\section*{Permittivity and cavity radius from two solvation energies}

Gaussian units are used. A rigid charge density $\rho$ with vacuum potential $V$ lies inside a cavity of unit permittivity, with smooth boundary $\Gamma$ and outward normal $\mathbf n$. Outside, the potential decays and obeys $L\phi=0$, where $L=-\nabla\cdot\varepsilon\nabla+\lambda$, with a constant symmetric positive-definite tensor $\varepsilon$ and a constant $\lambda\ge0$. The decaying Green's function, $LG_e=4\pi\delta$, defines on $\Gamma$
\begin{equation}
S_eu=\int_\Gamma G_e(\mathbf s,\mathbf s')\,u(\mathbf s')\,d^2s',\qquad
D_eu=\int_\Gamma[\mathbf n'\cdot\varepsilon\nabla'G_e(\mathbf s,\mathbf s')]\,u(\mathbf s')\,d^2s'.
\end{equation}
Their vacuum counterparts are $S$ and $D$, and $D^*$ is the adjoint of $D$.

Green's second identity in the exterior gives $(2\pi-D_e)\phi+S_e(\mathbf n\cdot\varepsilon\nabla\phi)=0$ on $\Gamma$. Inside, write $\phi=V+W$, with $W$ the potential of an apparent surface charge $\sigma$. Its interior boundary values are $W=S\sigma$ and $\partial_nW=(2\pi+D^*)\sigma$. Continuity of potential and normal displacement yields the general equation of the integral equation formalism (IEF),
\begin{equation}
[(2\pi-D_e)S+S_e(2\pi+D^*)]\sigma=-[(2\pi-D_e)V+S_e\partial_nV].
\end{equation}
For scalar $\varepsilon>1$ and $\lambda=0$, $G_e=1/(\varepsilon|\mathbf s-\mathbf s'|)$, so $S_e=S/\varepsilon$ and $D_e=D$. Since $V$ is harmonic outside and $W$ inside, Green's identity gives $S\partial_nV=-(2\pi-D)V$ and $S(2\pi+D^*)\sigma=(2\pi+D)S\sigma$. The isotropic polarizable continuum model (IEF-PCM) follows:
\begin{equation}\label{eq:iso}
\Bigl[2\pi\frac{\varepsilon+1}{\varepsilon-1}-D\Bigr]S\sigma=-(2\pi-D)V.
\end{equation}

\paragraph{Problem.}
Model water as such an isotropic dielectric around a spherical cavity of radius $a$. The electrostatic solvation energy $\frac12\int\rho W\,d^3r$ is $-A$ for a central point charge $q=e$. It is $-B$ for a central point dipole $p=ed$, with $d=0.40$~\AA, in the same cavity. The data, made for this exercise, carry independent standard uncertainties $u_A$ and $u_B$:
\begin{equation}
A=(3.385\pm0.001)\ \mathrm{eV},\qquad B=(122.0\pm0.1)\ \mathrm{meV}.
\end{equation}
Find $\varepsilon$, $a$ and their uncertainties.

\paragraph{Solution.}
On the sphere, the multipole expansion shows that $S$ multiplies a spherical harmonic of degree $l$ by $4\pi a/(2l+1)$. The kernel of $D$ is $-1/(2a|\mathbf s-\mathbf s'|)$, so $D=-S/2a$. With $x=1/\varepsilon$, Eq.~\eqref{eq:iso} relates the surface components by
\begin{equation}
W_l=-\frac{(l+1)(1-x)}{l+1+lx}\,V_l.
\end{equation}
Inserting $V_0=q/a$ and $V_1=p\cos\theta/a^2$, and continuing $W_l$ inward as $(r/a)^l$, gives
\begin{equation}\label{eq:energies}
A=\frac{q^2(1-x)}{2a},\qquad B=\frac{p^2(1-x)}{a^3(2+x)}.
\end{equation}
The radius cancels in
\begin{equation}
Q\equiv\frac{8p^2A^3}{q^6B}=(1-x)^2(2+x)=2-3x+x^3.
\end{equation}
This falls monotonically from 2 to 0 on $0<x<1$, so each $Q$ between these limits fixes one permittivity. Substituting $x=2\sin t$ gives $Q=2-2\sin3t$, hence
\begin{equation}
\frac1\varepsilon=2\sin\Bigl[\frac13\arcsin\Bigl(1-\frac Q2\Bigr)\Bigr],\qquad a=\frac{q^2(1-x)}{2A}.
\end{equation}
The data give $Q=1.9626$, $\varepsilon=80.1$ and $a=2.1004$~\AA{} for the model.

\paragraph{Propagation of errors.}
To first order, $\delta Q/Q=3\,\delta A/A-\delta B/B$ and $\delta Q=-3(1-x^2)\,\delta x$. With $\delta\varepsilon/\varepsilon=-\delta x/x$ and the first of Eqs.~\eqref{eq:energies},
\begin{align}
\frac{\delta\varepsilon}{\varepsilon}&=K\Bigl(3\frac{\delta A}{A}-\frac{\delta B}{B}\Bigr),\qquad K=\frac{(\varepsilon-1)(2\varepsilon+1)}{3(\varepsilon+1)},\\
\frac{\delta a}{a}&=\frac{\varepsilon}{\varepsilon+1}\frac{\delta A}{A}-\frac{2\varepsilon+1}{3(\varepsilon+1)}\frac{\delta B}{B}.
\end{align}
Independent contributions add in quadrature. With $K=52.4$, this gives $u_\varepsilon=5.1$, or 6.3\%, and $u_a=0.0013$~\AA, or 0.062\%.

Both coefficients in $\delta a/a$ are below one in magnitude, whereas $K$ grows as $2\varepsilon/3$ at large $\varepsilon$. The data therefore fix the radius far more tightly than the permittivity. A rise of $Q$ by 1.9\% would bring it to 2, where no finite permittivity fits.

The relative uncertainties $u_\varepsilon/\varepsilon$ and $u_a/a$ are plotted to first order against $\varepsilon$, with $u_A/A=0.030$\% and $u_B/B=0.082$\% held fixed. They are comparable at small permittivity, but $u_a/a$ levels off while $u_\varepsilon/\varepsilon$ grows almost in proportion to $\varepsilon$. At the marked value for water, $\varepsilon=80.1$, they differ by a factor of about 100.

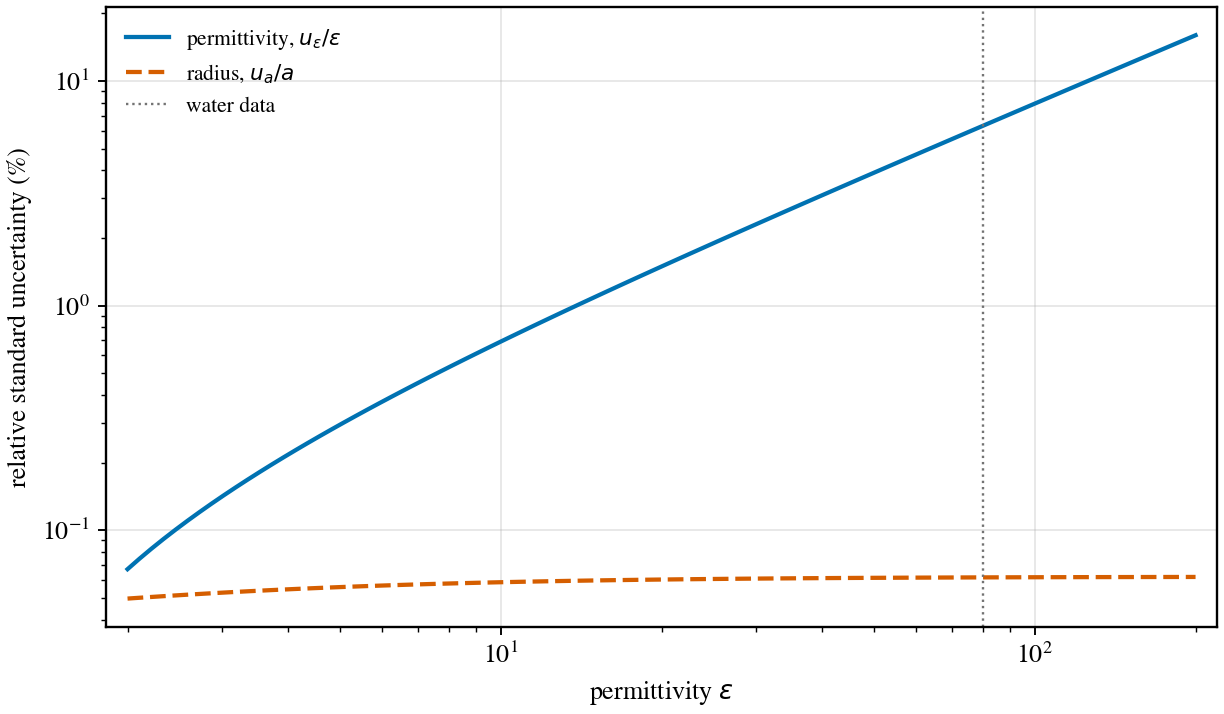

